# Locating the plasmon cutoff from the continuum edge

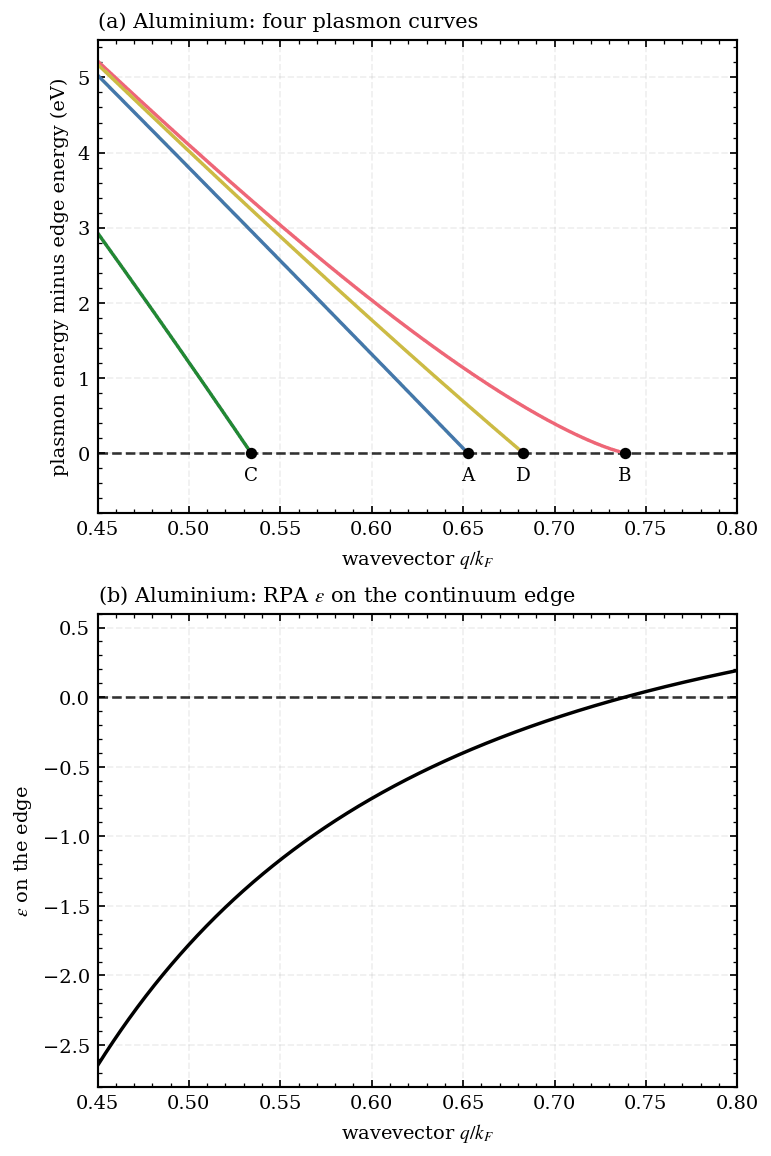

The **plasmon cutoff** $q_c$ is the wavevector at which the undamped plasmon of an electron gas reaches the upper edge of the particle-hole continuum, $\hbar v_Fq+\hbar^2q^2/2m$. In the random-phase approximation (RPA) it can be found without computing the plasmon dispersion. Above the edge, at fixed $q$, the dielectric function $\varepsilon$ is real and rises steadily with energy towards 1. It therefore has a zero there, the plasmon, exactly when its value on the edge is negative. With $x=q/k_F$ and $k=k_Fa_0$ ($a_0$ is the Bohr radius), that value is

$$\varepsilon_{\rm edge}(x)=1-\frac{2}{\pi kx^2}\left[\left(1+\frac x2\right)\ln\left(1+\frac2x\right)-1\right].$$

Panel (b) shows it for aluminium, modelled as a uniform electron gas with $k=0.927$. The ends of the plotted range have opposite signs, so bisection can start there. The midpoint, 0.625, gives a negative value, and the right half is kept. Nine halvings reduce the bracket to below 0.001. The root lies directly beneath one of the four letters in panel (a), the endpoint of the full RPA plasmon (salmon).

## Settings

**Expansion order.** The other curves in (a) expand the plasmon energy in $q$ and stop at the constant (green), $q^2$ (blue) or $q^4$ (yellow) term. The edge is exact in all of them. Going from $q^2$ to $q^4$ moves the crossing from A to D, by about 0.03. The distance left from D to B is nearly twice as large, so the size of the last correction is no bound on the remaining error. Panel (b) exposes the shortfall independently: at the wavevector of A, $\varepsilon_{\rm edge}$ is still about $-0.4$, and an undamped plasmon must exist.

**Energy tolerance.** A search that follows the plasmon until its height above the edge falls below a threshold stops early. With a threshold of 0.4 eV, the blue curve stops less than 0.02 before A. The salmon curve stops at $q/k_F\approx0.70$, more than twice as far from its own endpoint. It meets the edge tangentially, because $\partial\varepsilon/\partial\omega$ diverges logarithmically there. The edge function has no such difficulty: in (b) it passes through zero with a finite slope.

**Density.** The density enters $\varepsilon_{\rm edge}$ only through $k$. Lowering it reduces $k$ and moves the root to larger $q/k_F$; for sodium ($k=0.488$) the root is 0.939, beyond the right-hand limit of the panels.

The root marks the end of the undamped RPA mode. A damped peak continues inside the continuum, and in a real metal band structure and exchange-correlation effects can shift the plasmon.